In a model chain of independent electrons (period $a$) in a fixed, nonlocal potential, light tuned below the band gap induces a larger polarization than a static field does, and the excess reveals the gap. The curves show how each $k$ contributes to the chain's polarizability $\alpha$. Two of them use the same full velocity $v$ and differ only in the frequency $\omega$; the third uses the momentum $p$ alone.

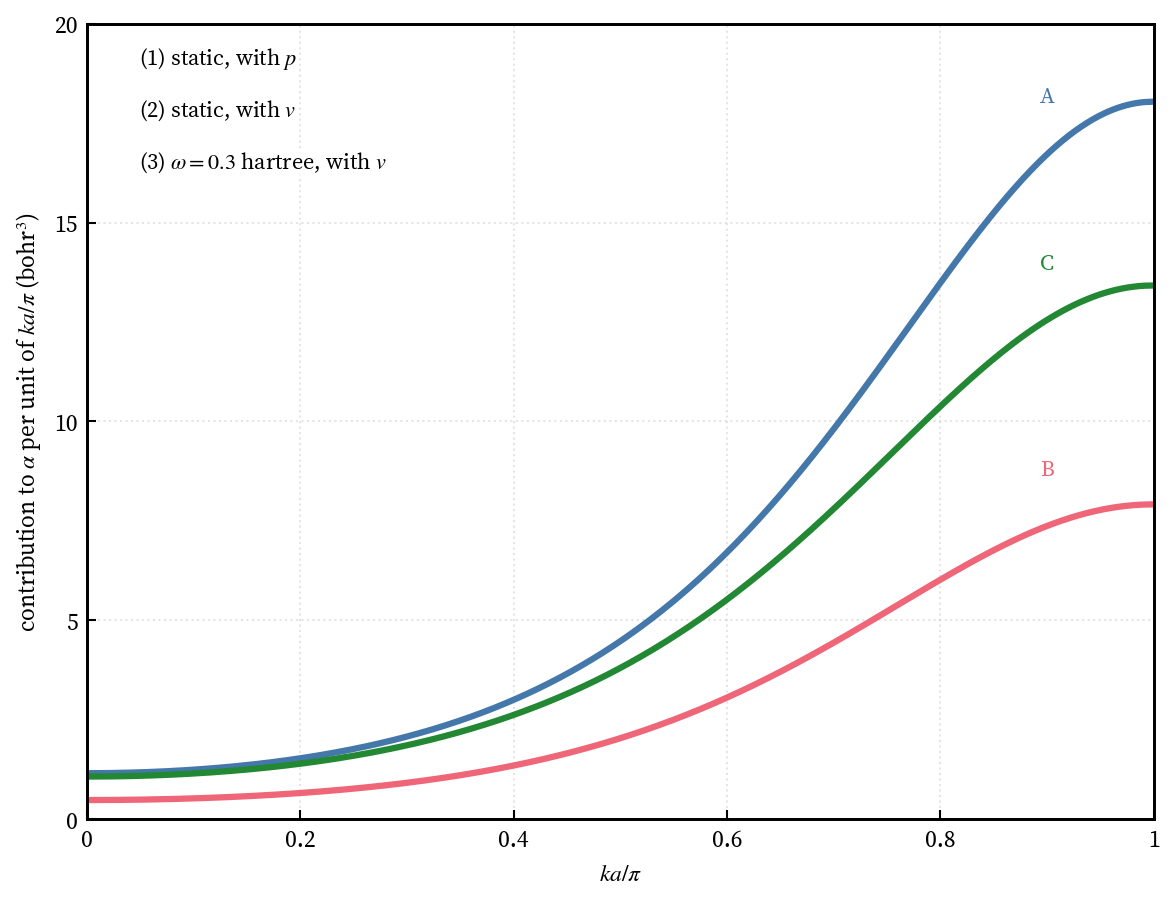

For a transition of energy $\Delta$, going from a static field to frequency $\omega$ multiplies the contribution by

$$r=\frac{\Delta^2}{\Delta^2-\omega^2}.$$

The velocity matrix element cancels. In this model the direct gap is smallest at $ka/\pi=1$, so $r$ must grow towards the right. Only one pair of curves has a ratio that does so: the pair that almost merges at the left edge.

At the right edge this pair reads $18.0\pm0.1$ and $13.4\pm0.1$ bohr³. The lowest transition dominates there, so

$$\Delta=\omega\sqrt{\frac{r}{r-1}}\approx0.3\sqrt{\frac{18.0}{18.0-13.4}}\approx0.59\ \text{hartree}.$$

Shifting the two readings in opposite directions by 0.1 moves the result between 0.58 and 0.61. The direct gap at the zone boundary is therefore $0.59\pm0.01$ hartree, about 16 eV, obtained without an energy axis.